\section*{Filling anomaly: fractional charge at corners and disclinations}

\subsection*{1. Premises}

Consider independent spinless electrons of charge $-e$, with $e>0$, in a two-dimensional insulator with $\nu$ filled bands and lattice constant 1. The crystal is invariant under the anticlockwise rotation $C_n$ by $2\pi/n$ about each cell centre, with $n=4$ (square cells) or $n=6$ (hexagonal cells). We assume the following.

\begin{enumerate}
\item Each cell holds ions of total charge $\nu e$, arranged symmetrically about its centre.
\item The filled bands are spanned by exponentially localised, orthonormal Wannier orbitals that respect the translations and rotations. There are $n_a$ at each cell centre ($a$), $n_b$ at each cell vertex ($b$) and $n_c$ at each midpoint of a cell side ($c$). Orbitals centred elsewhere come in sets of $n$ per cell; they are slid symmetrically to the centre and counted in $n_a$.
\item A flake is a square or hexagon of whole cells, with $L$ cells along each edge. Its filled states lie below a gap that persists as $L\to\infty$. They are spanned by a $C_n$-symmetric set of localised orbitals, which are the bulk orbitals away from the boundary.
\item The edges keep the lattice period and carry no net charge per period.
\end{enumerate}

A vertex is shared by four squares or three hexagons, and a side by two cells. The number of electrons per cell that sit on its border is therefore
\begin{equation}\label{eq:s}
s=\nu-n_a=\begin{cases} n_b+2n_c, & n=4,\\ 2n_b+3n_c, & n=6.\end{cases}
\end{equation}
Divide each orbital equally among the cells that touch its centre. Every bulk cell is then neutral and, by symmetry, has no dipole moment. The charge density, smoothed over many cells, vanishes in the bulk.

\subsection*{2. The anomaly}

Let the flake have ionic charge $eN_{\rm ion}$ and contain $N_{\rm el}$ electrons.

\begin{quote}\textbf{Predict.} By what amounts can a change of the boundary alter $N_{\rm el}$ without violating premise 3?\end{quote}

No boundary point lies on the rotation axis of the flake, so boundary orbitals are added or removed in sets of $n$. The \emph{filling anomaly}
\begin{equation}
\eta=(N_{\rm ion}-N_{\rm el}) \bmod n
\end{equation}
is thus unchanged. If $\eta\neq0$, no flake that obeys premise 3 is neutral. Since the bulk and the edges carry no smoothed charge, the excess sits at the $n$ corners, and symmetry divides it equally:
\begin{equation}\label{eq:corner}
Q_{\rm corner}=\frac{e}{n}(N_{\rm ion}-N_{\rm el})\equiv\frac{e\eta}{n}\pmod e .
\end{equation}

\subsection*{3. Counting orbitals}

Let the flake have $F$ cells, $V$ interior vertices and $E$ interior sides. Joining neighbouring cell centres gives a connected planar graph with $F$ nodes, $E$ links and $V$ bounded faces, so Euler's formula gives $E=F+V-1$. Filling the interior orbitals takes $N_0=n_aF+n_bV+n_cE$ electrons. By Section 2, $N_{\rm el}\equiv N_0 \pmod n$, while $N_{\rm ion}=\nu F$.

For the square, $F=L^2$, $V=(L-1)^2$ and $E=2L(L-1)$. Hence
\begin{equation}\label{eq:square}
\begin{aligned}
N_{\rm ion}-N_0&=n_b(F-V)+n_c(2F-E)\\
&=n_b(2L-1)+2Ln_c\\
&=s+2(L-1)(n_b+n_c).
\end{aligned}
\end{equation}

\begin{quote}\textbf{Predict.} Which values of $n_b+n_c$ allow neutral edges?\end{quote}

Raising $L$ by one adds one period to each of the four edges and a charge $2e(n_b+n_c)$ in all. Each edge therefore carries $e(n_b+n_c)/2$ per period. Edge orbitals supply a whole number of electrons per period, so $n_b+n_c$ must be even. This is the condition of zero polarisation, because the orbitals at $(\frac12,\frac12)$, $(\frac12,0)$ and $(0,\frac12)$ give the dipole moment per cell
\begin{equation}
\mathbf P=-\frac e2\,(n_b+n_c)\,(1,1),
\end{equation}
which is defined modulo $e$ times a lattice vector. The last term of \eqref{eq:square} is then a multiple of 4.

The hexagon consists of a central cell and rings of $6,12,\dots,6(L-1)$ cells, so $F=3L^2-3L+1$. Its cell centres form six large triangles, each made of $(L-1)^2$ small ones, and each small triangle surrounds one vertex. Thus $V=6(L-1)^2$, $E=9L^2-15L+6$ and
\begin{equation}\label{eq:hex}
\begin{aligned}
N_{\rm ion}-N_0&=n_b(2F-V)+n_c(3F-E)\\
&=n_b(6L-4)+n_c(6L-3)\\
&=s+6(L-1)(n_b+n_c).
\end{aligned}
\end{equation}
The edge charge per period, $e(n_b+n_c)$, is a whole multiple of $e$, so neutrality imposes no parity condition here. The last term is a multiple of 6. In both lattices $\eta\equiv s \pmod n$, and
\begin{equation}\label{eq:wannier}
Q_{\rm corner}\equiv\frac{es}{n}\equiv
\begin{cases}-e\,n_b/4, & n=4,\\ e\,(n_b/3+n_c/2), & n=6,\end{cases}
\pmod e .
\end{equation}
The first line uses $s=2(n_b+n_c)-n_b\equiv-n_b \pmod 4$.

\subsection*{4. Reading the charge from the bands}

Let a rotation $g$ about a cell centre map the sublattice of sites $\mathbf r=\mathbf R+\mathbf w$ onto itself, where $\mathbf R$ runs over lattice vectors. Choose each orbital to have a definite eigenvalue $\lambda$ under that rotation about its own site, so that $g|\mathbf r\rangle=\lambda|g\mathbf r\rangle$. Form the Bloch sum $|\mathbf k\rangle=\sum_{\mathbf r}e^{i\mathbf k\cdot\mathbf r}|\mathbf r\rangle$.

\begin{quote}\textbf{Predict.} If $g\mathbf k-\mathbf k$ is a reciprocal lattice vector, how does the eigenvalue of $|\mathbf k\rangle$ depend on $\mathbf w$?\end{quote}

Relabel the sum by $\mathbf r'=g\mathbf r$ and use $\mathbf k\cdot\mathbf r=g\mathbf k\cdot\mathbf r'$:
\begin{equation}\label{eq:phase}
g|\mathbf k\rangle=\lambda\sum_{\mathbf r'}e^{i g\mathbf k\cdot\mathbf r'}|\mathbf r'\rangle
=\lambda\,e^{i(g\mathbf k-\mathbf k)\cdot\mathbf w}\,|\mathbf k\rangle .
\end{equation}
At $\Gamma$, where $\mathbf k=0$, the phase factor is 1. Differences from $\Gamma$ therefore receive no contribution from orbitals at $a$.

\paragraph{Square lattice.} Let $[X_1]$ be the number of filled states with $C_2=1$ at $X=(\pi,0)$ minus that number at $\Gamma$. Define $[M_1]$ and $[M_2]$ likewise for $C_4=1$ and $C_4=i$ at $M=(\pi,\pi)$.

For $b$, the phase factor in \eqref{eq:phase} is $-1$ both for $C_2$ at $X$ and for $C_4$ at $M$. For the two $c$ sublattices, the $C_2$ factors are $(-1,+1)$ at $X$ and $(-1,-1)$ at $M$. Since $C_4$ exchanges these sublattices, its two eigenvalues are the two square roots of the $C_2$ eigenvalue. With $\lambda$ referring to $C_4$ at $b$ and to $C_2$ at $c$, the contributions are:

\begin{center}
\begin{tabular}{l|ccc|c}
orbital & $[X_1]$ & $[M_1]$ & $[M_2]$ & $[X_1]+2[M_1]+3[M_2]$\\ \hline
$b$, $\lambda=1$ & $-1$ & $-1$ & $0$ & $-3$\\
$b$, $\lambda=i$ & $1$ & $0$ & $-1$ & $-2$\\
$b$, $\lambda=-1$ & $-1$ & $1$ & $0$ & $1$\\
$b$, $\lambda=-i$ & $1$ & $0$ & $1$ & $4$\\
$c$ pair, $\lambda=\pm1$ & $\mp1$ & $\mp1$ & $\pm1$ & $0$
\end{tabular}
\end{center}

\begin{quote}\textbf{Predict.} Which further symmetry makes the last column count $n_b$ modulo 4?\end{quote}

Assume time-reversal symmetry, which conjugates $\lambda$ and so pairs the orbitals with $\lambda=\pm i$. Each such pair contributes 2, and each $b$ orbital with real $\lambda$ contributes 1 modulo 4. The total is $n_b$ modulo 4. With time reversal and zero polarisation, \eqref{eq:wannier} becomes
\begin{equation}
Q_{\rm corner}\equiv-\frac e4\bigl([X_1]+2[M_1]+3[M_2]\bigr)\pmod e ,
\end{equation}
where the prefactor is a quarter of the electron's charge $-e$.

\paragraph{Hexagonal lattice.} Take $(1,0)$ as a lattice vector. Let $[M_1^{(2)}]$ count states with $C_2=1$ at $M=(\pi,\pi/\sqrt3)$, and $[K_1^{(3)}]$ those with $C_3=1$ at $K=(4\pi/3,0)$, each minus the count at $\Gamma$. The rotation $C_2$ exchanges the two $b$ sublattices, and $C_3$ permutes the three $c$ sublattices cyclically. Such a permutation has each square or cube root of unity once as an eigenvalue, at both momenta, and contributes nothing.

For the $c$ sublattices, the $C_2$ factors at $M$ are $(-1,-1,+1)$. A set with $\lambda=\pm1$ contributes $\mp2$, so $[M_1^{(2)}]/2\equiv n_c \pmod 2$. For the $b$ sublattices, the $C_3$ factors at $K$ are $e^{\pm2\pi i/3}$. A pair contributes $-2$ if $\lambda=1$ and $+1$ otherwise, so $[K_1^{(3)}]\equiv n_b \pmod 3$. Therefore
\begin{equation}\label{eq:c6}
Q_{\rm corner}\equiv e\left(\frac{[M_1^{(2)}]}{4}+\frac{[K_1^{(3)}]}{3}\right)\pmod e .
\end{equation}

\subsection*{5. Disclinations}

Cut the crystal into $n$ equal sectors about a cell centre, and glue $m$ undistorted sectors together. The Frank angle $\Omega=2\pi(1-m/n)$ is positive when material is removed. Assume that the core is gapped, with localised orbitals and an ionic charge that is a whole multiple of $e$, and that the other cells keep their bulk orbitals.

\begin{quote}\textbf{Predict.} Which cell is no longer neutral, and what is its charge?\end{quote}

The central cell now has $m$ sides and $m$ vertices. By \eqref{eq:s}, each side together with one vertex gives it $s/n$ electrons. Its ions and central orbitals contribute $e(\nu-n_a)=es$, up to a multiple of $e$. Hence
\begin{equation}\label{eq:disc}
Q_{\rm disc}\equiv es-\frac{m}{n}\,es=\frac{\Omega}{2\pi}\,es\pmod e .
\end{equation}
For $C_4$ this reads
\begin{equation}
Q_{\rm disc}\equiv\frac{\Omega}{2\pi}\,(n_b+2n_c)\,e\pmod e .
\end{equation}
If the square lattice is instead cut about a vertex, the core holds $n_b$ electrons, up to a whole number, and the $m$ adjoining cells compensate $mn_b/4$ electrons. The core charge is then $-en_b\Omega/2\pi$ modulo $e$. The two expressions differ by $e(4-m)(n_b+n_c)/2$, so they agree modulo $e$ at zero polarisation. Comparison of \eqref{eq:disc} with \eqref{eq:wannier} shows that removing one sector binds the charge of one corner, modulo $e$.

\subsection*{6. A Kekul\'e-distorted honeycomb flake}

Group the sites of a honeycomb lattice into six-site rings, one per hexagonal cell. Each site has one orbital and an ionic charge $e/2$, so $\nu=3$. With positive hopping energies $t_0$ within the rings and $t_1$ between them,
\begin{equation}\label{eq:H}
H=-t_0\sum_{\langle xy\rangle\,\text{in a ring}}\bigl(|x\rangle\langle y|+|y\rangle\langle x|\bigr)
-t_1\sum_{\langle xy\rangle\,\text{between rings}}\bigl(|x\rangle\langle y|+|y\rangle\langle x|\bigr).
\end{equation}

\begin{quote}\textbf{Predict.} Where are the Wannier centres at $t_0=0$, and what corner charge follows?\end{quote}

The filled states are even bonding orbitals of energy $-t_1$, centred on the cell sides. Thus $n_c=1$, $n_a=n_b=0$, $[M_1^{(2)}]=-2$ and $[K_1^{(3)}]=0$. The ring term has norm $2t_0$, so Weyl's inequality keeps the bulk gap open for $t_0<t_1/2$, and the eigenvalue counts stay fixed. Equation \eqref{eq:c6} gives $Q_{\rm corner}\equiv e/2 \pmod e$.

At the boundary, each edge cell has two adjacent sites without a $t_1$ partner, and each corner cell has three. To first order in $t_0$, a pair has levels $\pm t_0$ and a triple has levels $0,\pm\sqrt2\,t_0$. Filling the negative levels leaves each pair neutral and each triple with charge $3e/2-e=e/2$.

Now take a model flake with $L=4$ and the assumed values $t_0=0.25$~eV and $t_1=1$~eV. It has 37 cells, 222 sites and $N_{\rm ion}=111$. Diagonalising \eqref{eq:H} gives six levels with energies of magnitude at most 3.5~meV. Another 108 levels lie at or below $-\Delta$, and as many at or above $\Delta$, where $\Delta$ is 200~meV. Filling the lower group gives $N_{\rm ion}-N_{\rm el}=3$, in agreement with $\eta\equiv s=3$.

Compared with the limit $t_0=0$, where every level lies at $\pm t_1$ or at zero, the levels of this flake at $t_0=0.25$ eV and $t_1=1$ eV spread out, as the plot shows for the $C_6$ eigenvalues $1$ and $e^{i\pi/3}$. Each of these sets has 37 levels, seven of which start at zero and come from the two pairs and the triple of boundary sites in one sixth of the flake. Six of the seven move to energies of order $\pm t_0$, while one stays near zero and belongs to the six central levels.

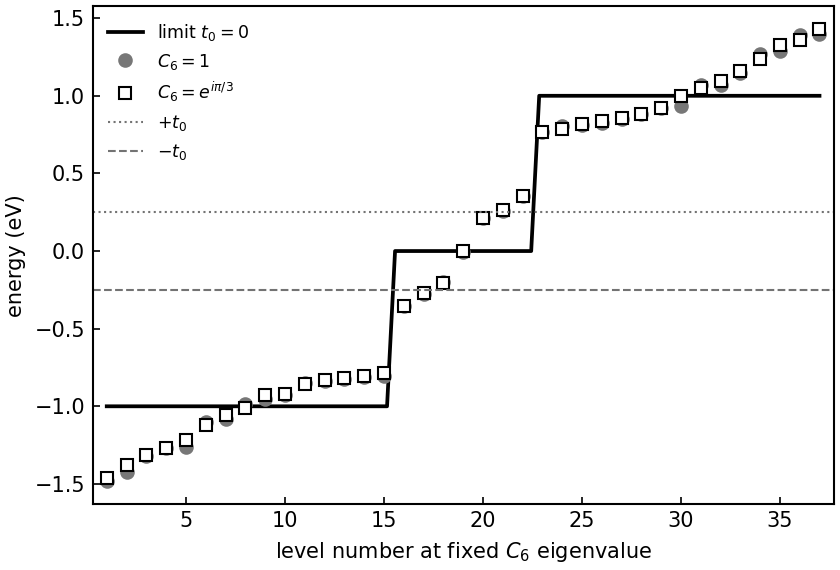

\begin{quote}\textbf{Predict.} Can the six empty levels near zero tell you where this charge sits?\end{quote}

Reversing the sign of the wavefunction on one honeycomb sublattice reverses the energy and preserves all site probabilities. The lower and upper groups therefore have the same total weight $p_x$ on site $x$. If the six central levels have weight $w_x$, completeness gives $2p_x+w_x=1$, and the site charge is
\begin{equation}
q_x=e\left(\tfrac12-p_x\right)=\tfrac12\,e\,w_x .
\end{equation}
Summing over sites gives $0.4399\,e$ in each corner cell, $0.0291\,e$ in each edge cell and $0.0117\,e$ in all interior cells together. One sixth of the flake contains one corner cell, two edge cells and a sixth of the interior, so
\begin{equation}
Q_{\rm corner}=\left(0.4399+2\times 0.0291+\tfrac16\times 0.0117\right)e=0.500\,e .
\end{equation}
This is the half charge required by \eqref{eq:corner} and \eqref{eq:c6}, and in this model the corner cell itself holds 88 per cent of it.